# Monte Carlo quadrature error and the dimensional crossover

## Conventions and statement

Let $\Omega\subset\mathbb R^d$ have finite volume $V$, and let $f$ be real and square-integrable on $\Omega$. Write

$$\langle f\rangle=\frac1V\int_\Omega f\,d^dx,\qquad I=V\langle f\rangle,\qquad \sigma_f^2=\langle f^2\rangle-\langle f\rangle^2 .$$

Cost is the number $N$ of evaluations of $f$.

**Monte Carlo.** Draw $N$ independent uniform points $\mathbf x_i$ and form $\hat I=(V/N)\sum_i f(\mathbf x_i)$. The symbol $\mathbb E$ denotes expectation over the draws. The standard error is the standard deviation of $\hat I$.

**Product rule $Q$.** Here $\Omega$ is a box, rescaled to the unit cube, so $V=1$. Each axis has $n$ panels of width $h=1/n$ and carries the same one-dimensional rule. Hence

$$N=(n+1)^d,\qquad h=\frac1{N^{1/d}-1}\sim N^{-1/d}. \tag{1}$$

- Trapezoid rule $T_n$: weights $h(\tfrac12,1,\dots,1,\tfrac12)$, order $k=2$, constant $c_2=1/12$.
- Simpson rule $S_n$, $n$ even: weights $\tfrac h3(1,4,2,\dots,2,4,1)$, order $k=4$, constant $c_4=1/180$.

**To be shown.** In any dimension,

$$\mathbb E\hat I=I,\qquad \sqrt{\mathbb E(\hat I-I)^2}=\frac{V\sigma_f}{\sqrt N}. \tag{2}$$

For $f$ with the continuous derivatives specified in each route, $Qf-I=O(N^{-k/d})$. When this order is attained and $\sigma_f>0$, Monte Carlo converges faster for $d>2k$. "Faster" means that the ratio of the standard error to the grid error tends to zero as $N\to\infty$.

## Route A: moments and local remainders

### Random points

Put $\delta_i=f(\mathbf x_i)-\langle f\rangle$, so that $\hat I-I=(V/N)\sum_i\delta_i$.

Uniformity gives $\mathbb E\delta_i=0$ and $\mathbb E\delta_i^2=\sigma_f^2$. The first relation gives $\mathbb E\hat I=I$.

Independence gives $\mathbb E\,\delta_i\delta_j=0$ for $i\ne j$. The $N$ diagonal terms remain:

$$\mathbb E(\hat I-I)^2=\frac{V^2}{N^2}\sum_{i,j}\mathbb E\,\delta_i\delta_j=\frac{V^2\sigma_f^2}{N}.$$

This is (2). The dimension enters through $V$ and $\sigma_f$, and the exponent of $N$ is independent of it.

### Grid, one axis

Let $g$ have a continuous $k$-th derivative. Two integrations by parts on one panel give

$$\frac h2\,[g(0)+g(h)]-\int_0^h g\,dt=\int_0^h K_2\,g''\,dt,\qquad K_2=\frac{t(h-t)}2 .$$

For Simpson's rule take the double panel $[-h,h]$ and

$$K_4=\frac{(h-|t|)^3(h+3|t|)}{72}.$$

This kernel and its first two derivatives are continuous and vanish at $\pm h$. Its third derivative equals $\mp h/3$ at $\pm h$ and jumps by $4h/3$ at $0$. Its fourth derivative is $-1$ on each half. Four integrations by parts on each half therefore give

$$\frac h3\,[g(-h)+4g(0)+g(h)]-\int_{-h}^h g\,dt=\int_{-h}^h K_4\,g^{(4)}\,dt .$$

Both kernels are non-negative, with integrals $h^3/12$ and $h^5/90$. The unit interval holds $1/h$ panels or $1/(2h)$ double panels. Summing over them bounds the one-dimensional error by

$$c_kh^k\max|g^{(k)}|, \tag{3}$$

with equality when $g^{(k)}$ is constant.

### Grid, $d$ axes

Let $Q_j$ be the rule and $I_j$ the integral along axis $j$. The difference of the products telescopes:

$$Q_1\cdots Q_d-I_1\cdots I_d=\sum_{j=1}^d Q_1\cdots Q_{j-1}\,(Q_j-I_j)\,I_{j+1}\cdots I_d .$$

Each $Q_j$ and each $I_j$ is an average with positive weights, so it cannot increase a maximum norm. Apply (3) to the factor $Q_j-I_j$ in each term:

$$|Qf-I|\le c_kh^k\sum_{j=1}^d\max|\partial_j^kf| . \tag{4}$$

The function $f=\sum_jx_j^k$ attains this bound, with error $d\,k!\,c_kh^k$. By (1), the worst-case error over integrands with a fixed bound on these derivatives is thus of order $N^{-k/d}$.

The standard error (2) divided by this worst-case error scales as $N^{k/d-1/2}$. It tends to zero if and only if $d>2k$.

## Route B: cosine modes and aliasing

### One error formula for both methods

On the unit cube expand

$$f=\sum_{\mathbf m}a_{\mathbf m}\psi_{\mathbf m},\qquad \psi_{\mathbf m}=\prod_{j=1}^d\cos(\pi m_jx_j),\qquad m_j=0,1,2,\dots$$

Let $\nu(\mathbf m)$ count the nonzero indices. Orthogonality reads $\langle\psi_{\mathbf m}\psi_{\mathbf m'}\rangle=2^{-\nu}\delta_{\mathbf m\mathbf m'}$. Then $a_{\mathbf 0}=I$, and Parseval's theorem gives

$$\sigma_f^2=\sum_{\mathbf m\ne\mathbf 0}2^{-\nu}a_{\mathbf m}^2 .$$

A rule with nodes $\mathbf x_i$ and weights $w_i$ summing to one has the error

$$\sum_iw_if(\mathbf x_i)-I=\sum_{\mathbf m\ne\mathbf 0}a_{\mathbf m}W_{\mathbf m},\qquad W_{\mathbf m}=\sum_iw_i\psi_{\mathbf m}(\mathbf x_i). \tag{5}$$

The integrand fixes the spectrum $a_{\mathbf m}$. The nodes and weights fix the response $W_{\mathbf m}$.

### Random points: a flat response

Take $w_i=1/N$ and nonzero $\mathbf m,\mathbf m'$. Each such mode has zero mean, so $\mathbb EW_{\mathbf m}=0$. In a product of two responses, pairs of distinct points average to zero, and coincident points give the orthogonality integral:

$$\mathbb E\,W_{\mathbf m}W_{\mathbf m'}=\frac{2^{-\nu}}N\,\delta_{\mathbf m\mathbf m'} .$$

Every normalised mode thus enters with mean square $1/N$, whatever its wave number. By (5) the error has zero mean, and its mean square is

$$\frac1N\sum_{\mathbf m\ne\mathbf 0}2^{-\nu}a_{\mathbf m}^2=\frac{\sigma_f^2}N .$$

To justify the termwise averaging, replace $f$ by a partial sum $f_M$. By the triangle inequality, the root-mean-square change in $\hat I$ is at most $\langle(f-f_M)^2\rangle^{1/2}$, which tends to zero.

On a general $\Omega$, use any complete orthogonal system that contains the constant, and multiply by $V$. This gives (2).

### Grid: a comb response

In one dimension the trapezoid sum of a cosine is a geometric series:

$$T_n[\cos\pi mx]=\frac1{2n}\sum_{q=0}^{2n-1}e^{\mathrm i\pi mq/n}=\begin{cases}1,&m\text{ a multiple of }2n,\\0,&\text{otherwise.}\end{cases} \tag{6}$$

The modes $m=2nl$, $l\ge1$, are counted as if they were constant: they are aliased. The rest of the nonconstant modes drop out.

Write $\Delta g=g(1)-g(0)$. For even $m>0$, integration by parts and the Riemann–Lebesgue lemma give

$$a_m=2\int_0^1g\cos(\pi mx)\,dx=\frac{2\Delta g'}{(\pi m)^2}-\frac{2\Delta g'''}{(\pi m)^4}+o(m^{-4}).$$

This uses four continuous derivatives. With two, keep the first term and a remainder $o(m^{-2})$.

Sum over the aliased modes with $\sum l^{-2}=\pi^2/6$ and $\sum l^{-4}=\pi^4/90$:

$$T_ng-\int_0^1g\,dx=\sum_{l\ge1}a_{2nl}=\frac{h^2}{12}\Delta g'-\frac{h^4}{720}\Delta g'''+o(h^4).$$

Comparison of weights shows $S_n=(4T_n-T_{n/2})/3$. This combination cancels the $h^2$ term and multiplies the $h^4$ term by $(4-16)/3=-4$. Since $\Delta g^{(k-1)}=\langle g^{(k)}\rangle$, both rules have the error $c_kh^k\langle g^{(k)}\rangle+o(h^k)$.

### Grid, $d$ axes

Assume that the derivatives of $f$ up to order $k$ in each variable, mixed ones included, are continuous. Then $a_{\mathbf m}$ falls at least as $m_j^{-2}$ in each nonzero index. The series converges absolutely and may be evaluated at the nodes.

The response factorises over the axes. Sort the modes in (5) by their nonzero indices.

- Modes whose single nonzero index is $m_j$ form the cosine series of $f$ averaged over the other coordinates. They contribute $c_kh^k\langle\partial_j^kf\rangle+o(h^k)$.
- For $\nu\ge2$, the one-dimensional summation applies along each of the $\nu$ axes. These modes contribute $O(h^{\nu k})$.

With (1),

$$Qf-I=c_kD_kh^k+o(h^k),\qquad D_k=\sum_{j=1}^d\langle\partial_j^kf\rangle . \tag{7}$$

For $D_k\ne0$ and $\sigma_f>0$,

$$\frac{\text{standard error}}{|Qf-I|}\sim\frac{\sigma_f}{c_k|D_k|}\,N^{k/d-1/2}. \tag{8}$$

Monte Carlo converges faster for $d>2k$: **$d>4$ against the trapezoid rule, $d>8$ against Simpson's rule**. At $d=2k$ the ratio tends to a constant. For $d<2k$ the grid converges faster.

## Application: electron repulsion in Li⁺

Use atomic units. Put both electrons in the hydrogenic 1s orbital $(Z^3/\pi)^{1/2}e^{-Zr}$, with $Z$ = 3. The repulsion integral is

$$J=\frac{Z^6}{\pi^2}\int\frac{e^{-2Z(r_1+r_2)}}{r_{12}}\,d^3r_1\,d^3r_2 .$$

In Cartesian coordinates the volume is infinite and the integrand is unbounded at $r_{12}=0$. A change of variables establishes the premises of both routes.

**Map to the unit cube.** Describe the triangle of nucleus and electrons by its sides and three Euler angles:

$$d^3r_1\,d^3r_2=r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12}\,\sin\beta\,d\beta\,d\alpha\,d\gamma .$$

The factor $r_{12}$ cancels the singularity. Set $r_1+r_2=t$, $r_{12}=ty$ and $r_1-r_2=tyz$, with $0\le y\le1$ and $|z|\le1$. Then

$$r_1r_2\,dr_1\,dr_2\,dr_{12}=\tfrac18\,t^4\,y(1-y^2z^2)\,dt\,dy\,dz .$$

The integrand is even in $z$, so fold $z$ onto $[0,1]$ with a factor 2. Put $2Zt=\tau=6x/(1-x)$ and $\beta=\pi u$, and divide $\alpha$ and $\gamma$ by $2\pi$. Now $J=\langle f\rangle$ on the six-dimensional unit cube, with

$$f=\frac{3Z}2\,R(x)\,p(y,z)\,B(u),$$

$$R=\frac{\tau^4e^{-\tau}}{24}\frac{d\tau}{dx},\qquad p=y(1-y^2z^2),\qquad B=\frac\pi2\sin\pi u .$$

The factor $R$ vanishes as $x^4$ at $x=0$, and with all its derivatives at $x=1$. So $f$ is smooth on the closed cube.

**Value.** From $\langle R\rangle=\langle B\rangle=1$ and $\langle p\rangle=5/12$ follows $J=5Z/8$, which is 1.875 hartree or 51.0 eV.

**Monte Carlo error.** The second moments are $\langle p^2\rangle=8/35$, $\langle B^2\rangle=\pi^2/8$ and

$$\langle R^2\rangle=\frac1{24^2}\int_0^\infty\tau^8e^{-2\tau}\,\frac{(6+\tau)^2}6\,d\tau ,$$

which equals 2.563. Therefore

$$\frac{\sigma_f^2}{J^2}=\frac{\langle R^2\rangle\langle p^2\rangle\langle B^2\rangle}{\langle p\rangle^2}-1=\frac{27\pi^2}{64}-1 .$$

The relative standard error is 1.78 divided by $\sqrt N$.

**Grid error.** The $x$ axis adds nothing to $D_2$ or $D_4$, because $R'$ and $R'''$ vanish at both ends. The polynomial $p$ has $\langle\partial_y^2p+\partial_z^2p\rangle=-3/2$ and $\partial_y^4p=\partial_z^4p=0$. Also $\langle B''\rangle=-\pi^2$ and $\langle B^{(4)}\rangle=\pi^4$. Equation (7) gives the leading relative errors

$$\text{trapezoid: }-\Big(\frac3{10}+\frac{\pi^2}{12}\Big)h^2,\qquad\text{Simpson: }+\frac{\pi^4}{180}\,h^4 .$$

Both coefficients are nonzero. For $d=6$ the errors fall as $N^{-1/3}$ (trapezoid), $N^{-1/2}$ (Monte Carlo) and $N^{-2/3}$ (Simpson).

The full grid sums reduce to products of one-dimensional sums. The table gives their errors and the standard error at equal $N$, all relative to $J$.

| $n$ | $N=(n+1)^6$ | Trapezoid | Monte Carlo | Simpson |
|---|---|---|---|---|
| 16 | 2.41 × 10⁷ | −0.00438 | 3.62 × 10⁻⁴ | −5.16 × 10⁻⁶ |
| 32 | 1.29 × 10⁹ | −0.00110 | 4.95 × 10⁻⁵ | 5.04 × 10⁻⁷ |
| 64 | 7.54 × 10¹⁰ | −2.74 × 10⁻⁴ | 6.48 × 10⁻⁶ | 3.23 × 10⁻⁸ |

In each row the standard error lies between the magnitudes of the two grid errors. At $n=64$ the leading terms are −2.74 × 10⁻⁴ (trapezoid) and 3.23 × 10⁻⁸ (Simpson).

This $f$ is independent of $\alpha$ and $\gamma$. Dropping those two axes leaves the grid sums unchanged and reduces the cost to $N=(n+1)^4$. The trapezoid rule then sits at $d=2k$, and the ratio (8) tends to 1.58. The $d$ in the criterion is the number of axes that the grid refines.

Which method gains accuracy on $J$ fastest as the cost $N$ grows? The plot shows the Monte Carlo standard error and the magnitudes of the leading grid errors (7), all relative to $J$, with the full grid sums of the table as points. For $d=6$ the Monte Carlo error falls faster than the trapezoid error and more slowly than the Simpson error, while for $d=4$ the trapezoid curve becomes parallel to the Monte Carlo line, below it by a factor that tends to 1.58.

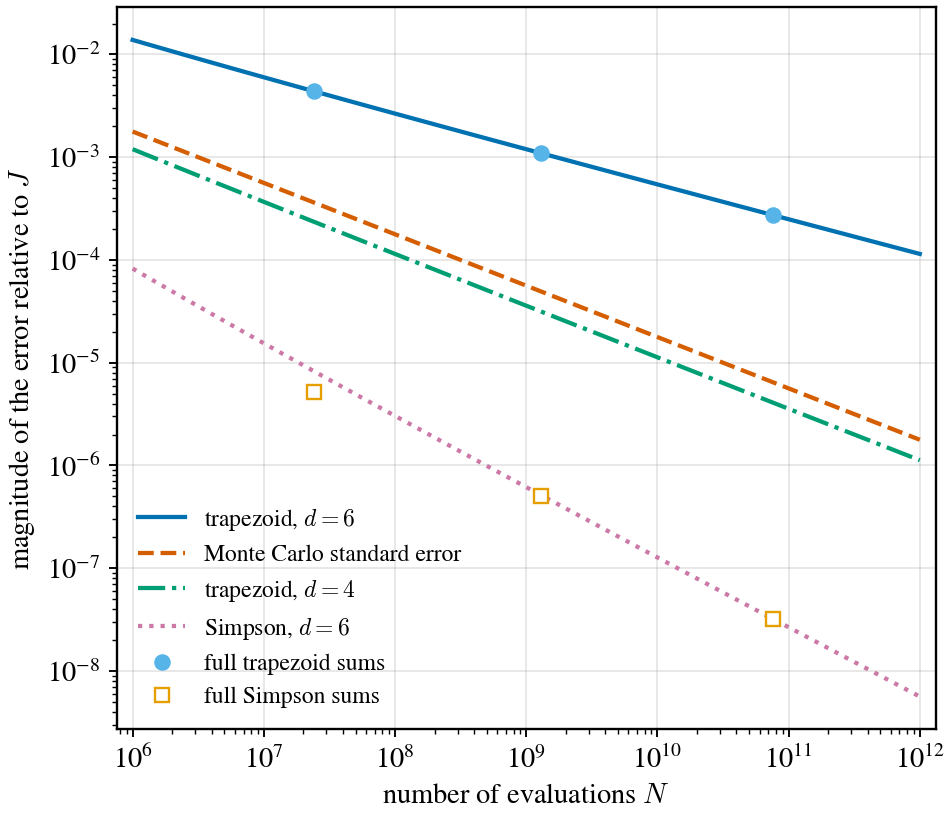

## What each route assumes

| | Route A | Route B |
|---|---|---|
| Random points | Uniform, pairwise independent | Uniform, pairwise independent |
| Integrand, for (2) | Finite second moment | Mean-square convergent orthogonal expansion, an equivalent condition |
| Grid property used | Positive weights, kernels of one sign | Equal spacing, which gives (6) |
| Smoothness, for the grid | Continuous $\partial_j^kf$ along each axis | Continuous mixed derivatives, up to order $k$ in each variable |
| Grid result | Bound (4), at every admissible $n$ | Signed leading term (7), as $n\to\infty$ |
| Crossover holds for | The worst case of a class of integrands | Each integrand with $D_k\ne0$ and $\sigma_f>0$ |

If $D_k=0$, the grid error is $o(N^{-k/d})$, and $d>2k$ no longer decides the comparison. Take $f=\cos2\pi x_1$. By (6) its trapezoid error is zero for every $n\ge2$ in any dimension, while its Monte Carlo standard error is $1/\sqrt{2N}$.